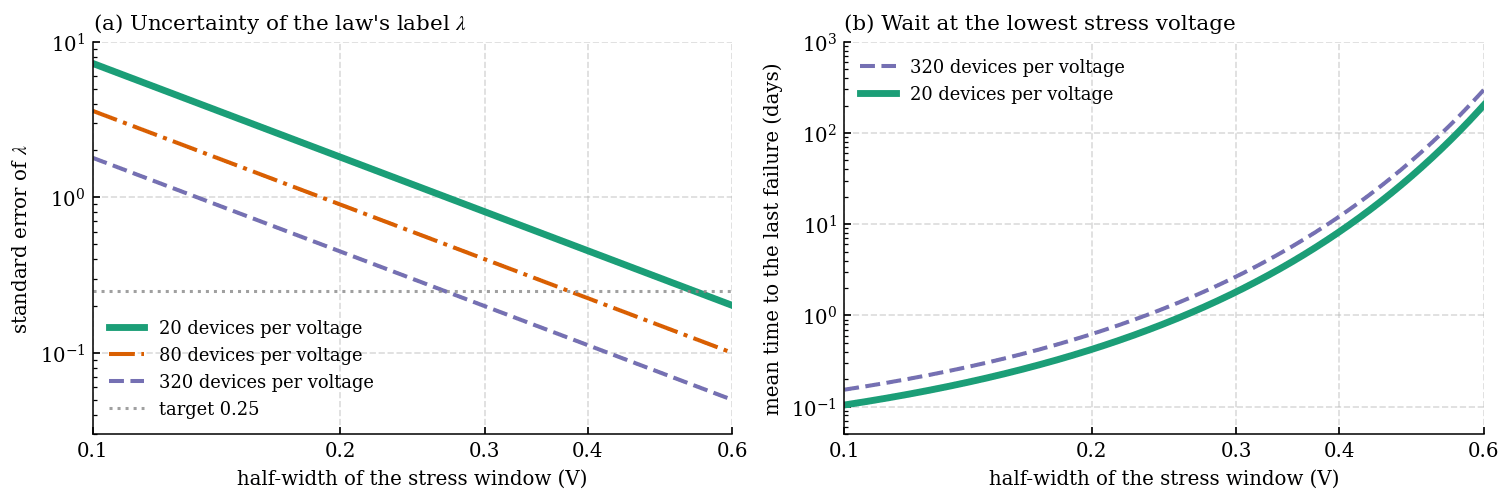

Oxide capacitors are stressed to breakdown at five equally spaced voltages centred on $V_0=3.0$ V. The half-width $w$ is the distance from the centre to the outermost voltage. The model uses round parameters for no particular device and takes a power law, $\eta\propto V^{-n}$ with $n=40$, as the true characteristic lifetime.

**What identifies the law.** Exponential, power and reciprocal-voltage laws carry the labels $\lambda=1,0,-1$. Matched in value and slope at $V_0$, they first differ in curvature:

$$\ln\frac{\eta}{\eta_0}\approx-nx+\frac{n(1-\lambda)}{2}x^2,\qquad x=\frac{V-V_0}{V_0},\quad \eta_0=\eta(V_0).$$

A fit with free intercept and slope leaves only the curvature to reveal $\lambda$, and that signal grows as $w^2$. The scatter of $\ln\eta$ from $N$ devices per voltage falls nearly as $N^{-1/2}$. To leading order, therefore,

$$s_\lambda\propto N^{-1/2}\,w^{-2}.$$

This gives the parallel lines of slope $-2$ in (a). At fixed error, $w\propto N^{-1/4}$: follow the dotted target from the dashed line to the solid one, and sixteen times fewer devices cost a doubled window.

**What the window costs.** The slowest group sits at $V_0-w$, where $\eta=\eta_0(1-w/V_0)^{-n}$. On logarithmic axes its slope is

$$\frac{d\ln\eta}{d\ln w}=\frac{nw}{V_0-w},$$

which rises from 1.4 at the left edge of (b) to 10 at the right. Device number matters far less. With failure times distributed as $1-e^{-(t/\eta)^{1.5}}$, the last of $N$ failures comes at roughly $\eta(\ln N)^{2/3}$, so the two curves stay close and keep a constant ratio.

**A new case.** How long must 80 devices per voltage run to reach the target? Panel (b) has no curve for them, but the weak dependence on $N$ places it between the two drawn. Take the dash-dotted line's crossing with the target in (a), carry that half-width to (b), and read the gap between the curves: the wait is roughly a week.